QUESTION

Which effective mass goes into the thermionic-field emission formula for a reverse-biased SiC Schottky diode?

I want to estimate the reverse leakage of a Ni contact on 4H-SiC at a surface field F = 1.3 MV/cm and a temperature T = 450 K. I represent the diode by a model whose parameters are all assumed. The barrier height is φ = 1.6 eV. The conduction band has g = 3 equivalent parabolic valleys, each with masses m_x = 0.6 m₀ and m_y = 0.3 m₀ in the plane of the contact and m_z = 0.3 m₀ along the field, where m₀ is the free-electron mass.

The closed form I would like to use is

J = (A*T qħF/k) √(π/(2mkT)) exp[−φ/(kT) + (qħF)²/(24m(kT)³)],

where q is the elementary charge, k is Boltzmann's constant and A* is the Richardson constant. It contains one mass m, and my band has three. Since the current is a sum over states, can I take m to be the density-of-states mass? If not, how could I have seen that it is wrong, and how far off would I be?

ANSWER

No. The mass in that formula is m_z, the mass along the tunnelling direction. With the density-of-states mass the current of your model comes out too small by a factor of 10.8. Because the barrier and band parameters are assumed, all the numbers below belong to the model and are not measured properties of Ni on 4H-SiC.

I will first do the calculation the wrong way, then show how the result betrays itself, find the faulty line and mend it.

1. Premises and conventions

(a) The metal fills z < 0 and the semiconductor z > 0. Energies are measured from the Fermi level of the metal, and φ is an energy. The conduction-band edge is the triangle U(z) = φ − qFz, with F positive and constant. The model has no image force, and φ does not depend on F.

(b) Each valley is parabolic and has one principal axis along z. The labels x and y refer to the valley's own principal axes in the plane, and the momenta p_x and p_y are measured from its minimum.

(c) Electrons cross without scattering, so that total energy and in-plane momentum are conserved and the valleys conduct independently. The metal supplies electrons at every in-plane momentum, with a Fermi–Dirac distribution at temperature T. The reverse bias is taken large enough to leave out the flow back from the semiconductor. J is the magnitude of the current density.

(d) The transmission probability D is the WKB exponential with unit prefactor below the barrier top, and 1 above it.

Let ε = p_x²/(2m_x) + p_y²/(2m_y) be the in-plane kinetic energy, and let E be the total energy minus ε. Let u = φ − E be the depth of E below the barrier top. Under these premises, as section 5 derives, the current is an integral over all E:

J = (A*T/k) ∫ D(E) ln[1 + exp(−E/(kT))] dE,   (1)

A* = q m_R k²/(2π²ħ³), with m_R = g √(m_x m_y).   (2)

For your band m_R = 1.27 m₀ and A* = 153 A/(cm² K²). For φ ≫ kT the logarithm can be replaced by exp(−E/(kT)) above the barrier top, and that part of (1) is the thermionic current

J_TE = A*T² exp(−φ/(kT)) = 3.73 × 10⁻¹¹ A/cm².   (3)

The wrong attempt and the mended derivation both start from (1) and (2).

2. The wrong attempt

This section reaches a WRONG answer. Its lines are labelled W to keep them apart from the valid ones.

Summing the Boltzmann factor over the momenta of g valleys and two spins gives the effective density of states N_c = 2g √(m_x m_y m_z) [kT/(2πħ²)]^(3/2). A single isotropic valley has the same N_c if its mass is

m_d = (g² m_x m_y m_z)^(1/3) = 0.786 m₀.   (W1)

The attempt now argues that, since this one mass stands for the whole band, the wave function under the barrier decays at the rate

κ(z) = √(2m_d [U(z) − E])/ħ.   (W2)

Integrating 2κ from the interface to the turning point z = u/(qF) gives

D = exp[−4 √(2m_d) u^(3/2)/(3qħF)].   (W3)

With the Boltzmann form of the logarithm, the integrand of (1) is proportional to D exp(u/(kT)). This product has its maximum at the depth

u_d = (qħF)²/(8m_d (kT)²) = 0.136 eV,   (W4)

where it equals exp(Λ_d), with

Λ_d = (qħF)²/(24m_d (kT)³) = 1.17.   (W5)

Replacing the peak by a Gaussian, by algebra that is written out in section 5 and holds for any constant mass, gives

J_d = (A*T qħF/k) √(π/(2m_d kT)) exp[−φ/(kT) + Λ_d] = 7.99 × 10⁻¹⁰ A/cm².   (W6, wrong)

This result has the units of a current density, rises with the field, and exceeds the thermionic current (3) by a factor of 21.4. None of those three checks exposes it.

3. The symptom: more channels, less current

By premise (c), equivalent valleys are independent conductors in parallel. Each sees the same barrier and is fed by the same metal. A band with g valleys must therefore carry g times the current of a band with one, whatever the transmission probability may be.

Apply that test to (W6). Write m₁ = (m_x m_y m_z)^(1/3) = 0.378 m₀ for the density-of-states mass of a single valley, and Λ₁ = 2.43 for the value of (W5) with that mass. Then m_d = g^(2/3) m₁ and Λ_d = g^(−2/3) Λ₁. The Richardson constant contributes a factor g and the square root a factor g^(−1/3), so

J_d(g valleys)/J_d(one valley) = g^(2/3) exp[−Λ₁(1 − g^(−2/3))].   (4)

For g = 3 this ratio should be 3. Equation (4) gives 0.588. According to the attempt, opening further valleys beside the first one lowers the total current, which would require the added valleys to carry a negative current or to obstruct the first. Premise (c) allows neither.

The Gaussian approximation is not the cause. Integrating (1) numerically with the transmission (W3), keeping the full logarithm and the energies above the barrier, gives 0.584 for the same ratio, again below 1. The fault must therefore already be present in (W3).

Dropping the factor g² from (W1), and so using m₁ in the barrier, passes the valley test but fails a second one. Make m_x four times larger and leave everything else alone. In-plane motion then has the same energies at twice the momentum p_x, so there are twice as many states in each interval of ε. The motion along z is unchanged, and the current must double. With m₁ in the barrier the predicted factor is instead

2^(2/3) exp[−Λ₁(1 − 2^(−2/3))] = 0.645.   (5)

Once more the number of channels goes up and the computed current goes down. In both tests, a quantity that counts channels has been allowed to change the transmission of each channel.

4. The faulty line

The faulty line is (W2). Line (W1) is a valid definition, and (W3) to (W6) follow from (W2) by valid algebra. But (W1) was constructed to reproduce a number of states, and equality of N_c between two bands does not imply equality of their decay rates in a given direction.

The decay rate follows from the effective-mass equation of one valley, with total energy E_tot:

−(ħ²/2)[(1/m_x) ∂²ψ/∂x² + (1/m_y) ∂²ψ/∂y² + (1/m_z) ∂²ψ/∂z²] + U(z)ψ = E_tot ψ.

Since U does not depend on x or y, put ψ = exp[i(p_x x + p_y y)/ħ] χ(z). The first two derivatives produce εψ, and with E = E_tot − ε what remains is

−(ħ²/(2m_z)) d²χ/dz² + U(z)χ = Eχ.   (6)

The in-plane masses have been absorbed into the definition of E, and g never entered. Where U exceeds E, the local decay rate of (6) is

κ(z) = √(2m_z [U(z) − E])/ħ.   (7)

This replaces (W2). At every point under the barrier, the attempt overstated κ by the factor √(m_d/m_z) = 1.62.

Combining (W1) with (2) shows what went into the wrong mass:

m_d = (m_R² m_z)^(1/3).   (8)

The mass m_R counts the in-plane states of all the valleys, and it is already in A*. The attempt used it a second time, inside the barrier, where a larger mass lowers the transmission. That second use produces the falling currents in (4) and (5).

5. The mended derivation

Step 1: count the channels.

With spin, one valley has 2 dp_x dp_y dp_z/(2πħ)³ states per unit volume. Each carries a current proportional to q v_z, and v_z dp_z = dE at fixed in-plane momentum, so the mass along z cancels out of the flux. With the Fermi function f(w) = 1/[1 + exp(w/(kT))],

J = [2gq/(2πħ)³] ∫ dE D(E) ∬ f(E + ε) dp_x dp_y.

D can stand outside the inner integral because (6) contains the in-plane momentum through E and in no other way. The states with in-plane energy below ε fill an ellipse of area 2π √(m_x m_y) ε in the momentum plane, so dp_x dp_y becomes 2π √(m_x m_y) dε. The integral of f(E + ε) over ε from 0 to ∞ is kT ln[1 + exp(−E/(kT))]. The constants collect to

gq √(m_x m_y) kT/(2π²ħ³) = A*T/k,

which establishes (1) and (2).

Step 2: find the transmission.

For the triangle, U(z) − E = u − qFz. Integrating twice the rate (7) from z = 0 to z = u/(qF) gives

D = exp(−b u^(3/2)), with b = 4 √(2m_z)/(3qħF).   (9)

Step 3: locate the dominant energy.

Suppose that the current flows at energies many kT above the metal Fermi level and well below the barrier top; section 6 checks both conditions. The logarithm in (1) then becomes exp(−E/(kT)) = exp(−φ/(kT)) exp(u/(kT)), and

J = (A*T/k) exp(−φ/(kT)) ∫ exp[G(u)] du,

G(u) = u/(kT) − b u^(3/2),   (10)

with u running from 0 to ∞. The first term of G is the gain in occupation on going deeper below the top, and the second is the loss in transmission. Their slopes balance where G′(u) = 1/(kT) − (3/2) b √u vanishes, that is, at

u₀ = [2/(3bkT)]² = (qħF)²/(8m_z (kT)²).   (11)

At this depth b u₀^(3/2) = 2u₀/(3kT), so the height of the maximum is

Λ = G(u₀) = u₀/(3kT) = (qħF)²/(24m_z (kT)³).   (12)

Compared with the barrier top, the occupation at u₀ is larger by exp(3Λ) and the transmission is smaller by exp(−2Λ), which leaves a net gain of exp(Λ).

Step 4: integrate across the peak.

The curvature is G″(u₀) = −3b/(4√u₀) = −1/(2kT u₀). To second order, exp[G(u)] is therefore a Gaussian of height exp(Λ) and standard deviation

σ = √(2kT u₀) = kT √(6Λ).   (13)

Extending this Gaussian over the whole u axis gives the area

√(2π) σ exp(Λ) = qħF √(π/(2m_z kT)) exp(Λ).

Inserting the area in (10) gives the closed form:

J = (A*T qħF/k) √(π/(2m_z kT)) exp[−φ/(kT) + (qħF)²/(24m_z (kT)³)].   (14)

In terms of the thermionic current (3), the same result reads

J = J_TE √(12πΛ) exp(Λ).   (15)

Now g, m_x and m_y appear in A* and nowhere else. The current is proportional to g and doubles when m_x is multiplied by four, so (14) passes both tests of section 3.

For your model kT = 38.8 meV and Λ = 3.07. The field raises the current above J_TE by a factor of 231, and the mended answer is

J = 8.62 × 10⁻⁹ A/cm².

6. Checking the conditions of the saddle point

Besides premises (a) to (d), equation (14) needs the peak to lie well between the metal Fermi level and the barrier top. The distance from the Fermi level justifies the Boltzmann form of the logarithm, and the distance from the top justifies extending the Gaussian past u = 0.

In your model the peak is u₀ = 0.357 eV below the top and has width σ = 0.166 eV. It lies 2.14 widths below the top. It also lies 1.24 eV above the Fermi level, which is 7.47 widths, or 32.1 kT.

To turn the condition into a range of fields, take "well between" to mean at least two widths from either end. By (12) and (13), the inequalities u₀ ≥ 2σ and u₀ + 2σ ≤ φ become

8/3 ≤ Λ ≤ [√(φ/(kT) + 2) − √2]²/3.   (16)

At 450 K this is the range from 1.21 to 2.21 MV/cm, which contains your field.

The leading correction to the Gaussian step can also be calculated. The substitution u = u₀(1 + t)² turns G into Λ(1 − 3t² − 2t³) and du into 2u₀(1 + t) dt. Expand (1 + t) exp(−2Λt³) under the weight exp(−3Λt²), whose variance is 1/(6Λ), and denote averages with that weight by ⟨ ⟩. The leading term reproduces (15), odd powers of t average to zero, and the relative correction of order 1/Λ is

−2Λ⟨t⁴⟩ + 2Λ²⟨t⁶⟩ = −1/(6Λ) + 5/(36Λ) = −1/(36Λ).

This predicts a correction factor of 0.991. Numerical integration of (1) with the transmission (9), the full logarithm and the energies above the barrier gives 8.52 × 10⁻⁹ A/cm², which is 0.989 times the closed form. At your field, (14) thus reproduces the integral it approximates to within 2 percent.

7. The size of the error

Divide (14) by (W6). The barrier height and the Richardson constant cancel, and Λ_d = Λ m_z/m_d, so

R = J/J_d = √(m_d/m_z) exp[Λ(1 − m_z/m_d)].   (17)

With m_d/m_z = 2.62, the square root is 1.62 and the exponential is 6.67. Their product is R = 10.8, so the attempt finds 9.27 percent of the model's current. Putting m_d into the final exponential of (14) while keeping m_z under the square root would leave the exponential factor, 6.67, as the error.

The attempt also misplaces the peak, at 0.136 eV below the top instead of 0.357 eV. That is 1.32 of its own widths from the top, outside the two-width condition. The factor R is nevertheless no product of the Gaussian step: the ratio of the two numerical integrals is 10.9, within 3 percent of (17).

The sign of the error follows from (8). Both factors in (17) exceed 1 when m_d > m_z, which is the same as g √(m_x m_y) > m_z. The attempt then underestimates the current, and it overestimates it when the inequality is reversed. The two results coincide when m_R = m_z, as for a single isotropic valley, so a test on such a band cannot reveal the slip. Using the single-valley mass m₁ in place of m_d in your model still leaves the current too small by a factor of 2.11.

Since Λ is proportional to F²/T³, the error in your model grows with field and shrinks with temperature. Here are its values at 450 K for four fields, all within the range (16):

F (MV/cm) | J, mended (A/cm²) | J_d, wrong (A/cm²) | R | kT ln R (meV)
1.3 | 8.62 × 10⁻⁹ | 7.99 × 10⁻¹⁰ | 10.8 | 92.2
1.5 | 2.75 × 10⁻⁸ | 1.36 × 10⁻⁹ | 20.2 | 117
1.7 | 9.95 × 10⁻⁸ | 2.40 × 10⁻⁹ | 41.5 | 144
1.9 | 4.11 × 10⁻⁷ | 4.41 × 10⁻⁹ | 93.1 | 176

The last column is the amount by which φ would have to be lowered in (W6) to recover the mended current. It changes from row to row, so an adjusted barrier height can hide the slip at one field but not over a range of fields.

The mended current (14) is compared below with the numerical integral (1) and with the wrong result (W6), taken with m_d and with m₁ in its place, for fields within the range (16) at T = 450 K, φ = 1.6 eV and the same A* throughout. The mended curve nearly coincides with the integral, whereas both density-of-states masses give too little current and fall further behind as the field grows. Changing φ or A* would only shift a wrong curve vertically on this logarithmic scale, and so could not close the widening gap.

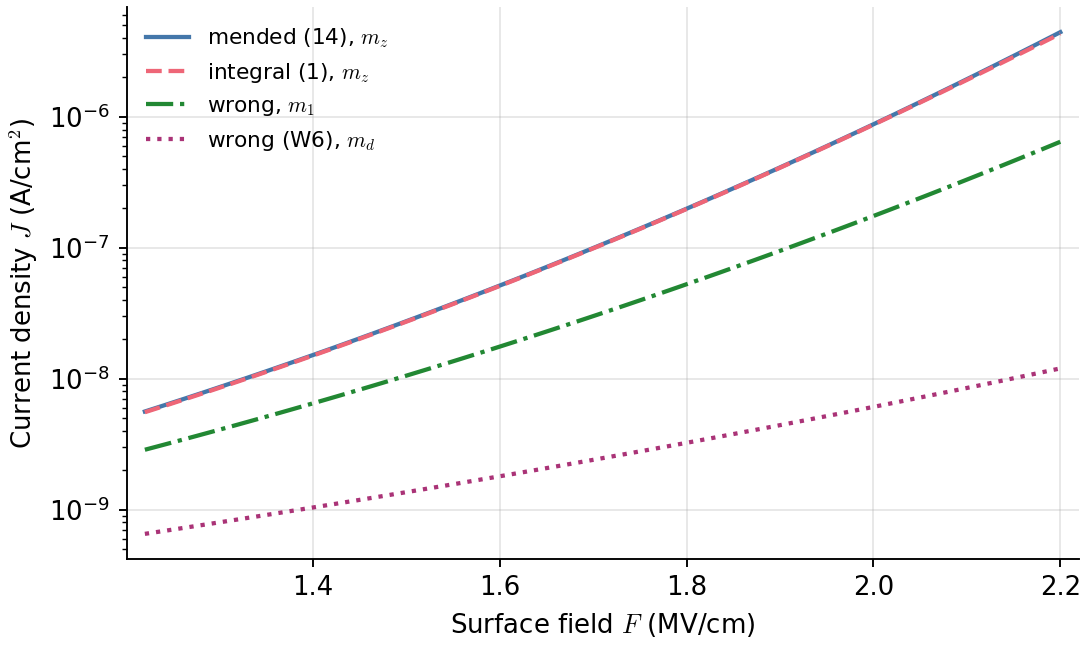

The same conclusion follows from the slope. By (14), a plot of ln(J/F) against F² at fixed temperature is a straight line, with

d ln(J/F)/d(F²) = (qħ)²/(24m_z (kT)³).   (18)

Neither φ nor A* appears in this slope, so no choice of either can repair it. The model has the slope 1.81 (cm/MV)², whereas the attempt gives 0.693 (cm/MV)², smaller by the factor m_d/m_z.

For your calculation, put g √(m_x m_y) into the Richardson constant and m_z into both places where the formula shows m. At 1.3 MV/cm and 450 K the model then gives 8.62 × 10⁻⁹ A/cm², in place of the wrong 7.99 × 10⁻¹⁰ A/cm².